Dear Marta,

Three band models give estimates of the mean transmission of your N₂O process-gas cell near 4500 nm, and the formula of each model can be reached by two separate routes. I set out both, then their premises, then numbers for the line spacing of 0.84 cm⁻¹ that you gave me.

CONVENTIONS AND RESULT

ν is wavenumber and u the absorber column. A line of strength s centred at ν₀ contributes s f(ν − ν₀) to the absorption coefficient k, with the Lorentz profile

f(ν) = (γ/π)/(ν² + γ²),

where γ is the half-width at half maximum. The monochromatic transmission is exp(−k u), with the natural exponential. Integrals over ν run from −∞ to ∞ and those over s from 0 to ∞, unless other limits are given.

Elsasser model: equal lines of strength S lie at every multiple of d. With b = 2πγ/d and θ = 2πν/d,

k = (S/d) sinh b/(cosh b − cos θ).   (1)

T is the average of exp(−k u) over one spacing. In the strong-line limit, b → 0 at fixed a = πSγu/d², the absorptance is

1 − T = erf(√a) = erf(√(πSγu)/d).   (2)

Random models: lines are placed at random, with n(s) ds lines per unit wavenumber having strengths between s and s + ds. T is the ensemble mean,

T = exp(−W/d).   (3)

Goody: n(s) = exp(−s/S)/(S d) gives
W = Su/√(1 + Su/(πγ)).   (4)

Malkmus: n(s) = exp(−s/(4S))/(4 d s) gives
W = (πγ/2)[√(1 + 4Su/(πγ)) − 1].   (5)

In Goody's model S is the mean strength and d the mean spacing. In Malkmus's model the number of lines diverges at small s, so S and d are effective parameters. They are fixed by giving ∫ s n ds = S/d and ∫ √s n ds = √(πS)/(2d) the same values as in Goody's model.

FIRST ROUTE: POLES, A FINITE SET OF LINES, STRENGTHS AVERAGED FIRST

Regular lines. Since f(ν − md) = −(1/π) Im[1/(ν + iγ − md)], the sum over all integers m follows from the partial-fraction theorem

Σ 1/(z − md) = (π/d) cot(πz/d),

summed symmetrically in m. At z = ν + iγ this gives k = −(S/d) Im cot(π(ν + iγ)/d). The identity

Im cot(x + iy) = −sinh 2y/(cosh 2y − cos 2x)

then yields (1).

In terms of a the exponent is k u = (2a/b) sinh b/(cosh b − cos θ). As b → 0 it tends to 2a/(1 − cos θ) = a/sin²(θ/2) for every θ between 0 and 2π. The integrand exp(−k u) lies between 0 and 1, so by dominated convergence

T = (1/2π) ∫ exp(−a/sin²(θ/2)) dθ, θ from 0 to 2π.

Put t = cot(θ/2). Then 1/sin²(θ/2) = 1 + t² and |dθ| = 2 dt/(1 + t²), so

T = (1/π) ∫ exp(−a(1 + t²))/(1 + t²) dt, t from −∞ to ∞.

Differentiation with respect to a removes the denominator and leaves a Gaussian integral:

dT/da = −exp(−a)/√(πa).

With T = 1 at a = 0, integration gives T = 1 − erf(√a), which is (2).

Random lines. Keep strengths above a cutoff ε, so that the line density ρ = ∫ n ds, taken from ε, is finite. Place N lines independently and uniformly on an interval of length L = N/ρ centred on the observed wavenumber, with strengths drawn from n(s)/ρ. The transmission is a product of N independent factors with equal means, hence

T = (1 − J/N)^N, J = ∫dν ∫ds n(s)[1 − exp(−s u f(ν))],

where ν runs from −L/2 to L/2 and s from ε. Let N → ∞, then ε → 0. Because 1 − exp(−x) ≤ x for x ≥ 0, J stays below Su/d and converges. The limit is T = exp(−J), which is (3) with W = J d.

Do the strength integral first. For Goody,

d ∫ n [1 − exp(−s u f)] ds = Suf/(1 + Suf) = p/(ν² + γ² + p), p = Suγ/π.

The integral over ν is πp/√(γ² + p), which equals (4).

For Malkmus, Frullani's integral gives

d ∫ n [1 − exp(−s u f)] ds = (1/4) ln(1 + 4Suf).

With r = 4Suγ/π this is (1/4) ln[1 + r/(ν² + γ²)]. Differentiating its ν integral with respect to r gives

dW/dr = (1/4) ∫ dν/(ν² + γ² + r) = π/(4√(γ² + r)).

Since W = 0 at r = 0, W = (π/2)[√(γ² + r) − γ], which is (5).

SECOND ROUTE: FOURIER SERIES, GROWTH OF A POISSON SET, POSITIONS AVERAGED FIRST

Regular lines. The coefficient k has period d in ν. Its m-th Fourier coefficient is an integral over one period of a sum of shifted lines, which unfolds into an integral of one line over the whole axis:

(S/d) ∫ f(ν) exp(−2πimν/d) dν = (S/d) exp(−b|m|).

These coefficients are absolutely summable and k is continuous, so the series represents k. With q = exp(−b + iθ) the geometric series gives

k = (S/d) Re[(1 + q)/(1 − q)] = (S/d)(1 − |q|²)/|1 − q|².

Inserting q and dividing numerator and denominator by 2 exp(−b) yields (1).

For small b at fixed a, the bounded integrand again tends to exp(−a/sin²ψ), with ψ = θ/2. Now read the average over ψ as a probability. Let E be a random number with P(E > x) = exp(−x) for x ≥ 0, independent of an angle ψ uniform on the circle; the full circle may be used because sin²ψ has period π. Then

exp(−a/sin²ψ) = P(E sin²ψ > a) at given ψ.

By the Box–Muller theorem, Y = √(2E) sin ψ is a standard normal variable. Averaging over ψ therefore gives

T = P(Y² > 2a) = erfc(√a),

and 1 − T is (2).

Random lines. Let the lines form a Poisson set of density λ n(s), and raise λ from 0 to 1. Restrict the strengths to s > ε and the centres to a finite interval at first, so that the expected number of lines is finite. The step dλ adds a line in ds dν with probability n(s) ds dν dλ, independently of the lines already there. Such a line multiplies the transmission by exp(−s u f). Therefore

dT/dλ = −T ∫ n(s) w(s) ds, w(s) = ∫ [1 − exp(−s u f(ν))] dν,

once the restrictions are lifted; the bound w ≤ s u keeps the integral finite. With T = 1 at λ = 0, the solution at λ = 1 is (3), with W = d ∫ n(s) w(s) ds.

Here the position integral comes first. Put ν = γ tan(φ/2), for which f = (1 + cos φ)/(2πγ) and f dν = dφ/(2π). Then

dw/du = s ∫ f exp(−s u f) dν = s exp(−αs) I₀(αs), α = u/(2πγ),

where I₀ is the modified Bessel function. Its Laplace transform is

∫ exp(−ps) I₀(αs) ds = (p² − α²)^(−1/2), p > α.

Write y = Su/(πγ) = 2αS.

For Goody, p = 1/S + α and p² − α² = (1 + y)/S². The extra factor s is supplied by −d/dp:

dW/du = (1/S) p (p² − α²)^(−3/2) = S(1 + y/2)/(1 + y)^(3/2).

This is the derivative of Su/√(1 + y), which vanishes at u = 0, so (4) follows.

For Malkmus, the 1/s in n(s) cancels the factor s. Now p = 1/(4S) + α and p² − α² = (1 + 4y)/(16S²), so

dW/du = (1/4)(p² − α²)^(−1/2) = S/√(1 + 4y).

Because S du = πγ dy, integration from zero gives W = (πγ/2)[√(1 + 4y) − 1], which is (5).

WHAT EACH ROUTE ASSUMES

Both routes assume a uniform gas path, additive Lorentz lines of one common γ, and the exponential law at each wavenumber. Result (2) also needs b → 0 at fixed a. The random results need line positions independent of one another and of the strengths, together with the stated n(s).

The first route uses the simple poles of the Lorentz profile. Its random part assumes a fixed number of uniformly placed lines, with the interval growing in proportion to that number.

The second route uses the Fourier transform of the profile. Its random part assumes a Poisson set from the start, in which the number of lines itself fluctuates. The step to (3) uses no Lorentz shape in either route; the profile enters when W is evaluated.

NUMBERS FOR A MODEL OF YOUR CELL

I take d = 0.84 cm⁻¹ in all three models and an assumed half-width γ = 0.02 cm⁻¹, so b = 0.150. The products Su below are assumed too. "Full" is the average of exp(−k u) with (1), and "limit" is erfc(√a).

Su = 0.4 cm⁻¹: Elsasser full 0.798, limit 0.790; Goody 0.839; Malkmus 0.856
Su = 4.0 cm⁻¹: Elsasser full 0.401, limit 0.399; Goody 0.553; Malkmus 0.571
Su = 12.0 cm⁻¹: Elsasser full 0.145, limit 0.144; Goody 0.357; Malkmus 0.369

The largest difference between "full" and "limit" in these rows is 0.0089. In each row the regular array transmits least.

Malkmus transmits more than Goody for every y > 0 at equal S, d and γ. Indeed W/(πγ) is y/√(1 + y) for Goody and 2y/[1 + √(1 + 4y)] for Malkmus, and [1 + √(1 + 4y)]² = 2 + 4y + 2√(1 + 4y) exceeds 4(1 + y).

To turn a measured T into Su, set W = −d ln T and g = W/(πγ). Solving (4) and (5) gives

Goody: Su = (πγ/2)[g² + g√(g² + 4)]
Malkmus: Su = W(1 + g)

For the Elsasser limit, find x from erfc(x) = T; then Su = x²d²/(πγ).

A reading of T = 0.5 gives Su = 2.55 cm⁻¹ in the Elsasser limit, 5.46 cm⁻¹ with Goody and 5.98 cm⁻¹ with Malkmus. For this reading the regular array needs less than half the Su of either random model, so the assumed positions and strengths of the lines together affect the column you infer.

The horizontal line at T = 0.5 meets the Elsasser curve at a much smaller Su than the Goody and Malkmus curves, which stay close together. The curves give T against Su in the Elsasser limit and in the two random models, with d = 0.84 cm⁻¹ and γ = 0.02 cm⁻¹ held fixed.

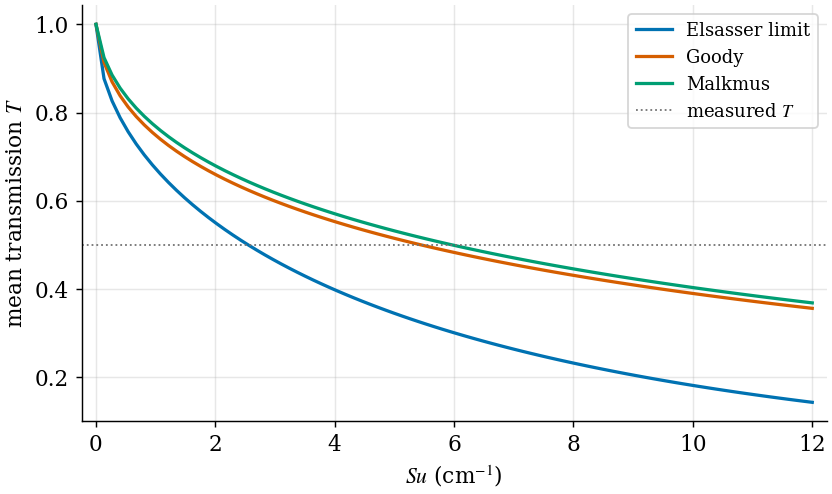

Henrik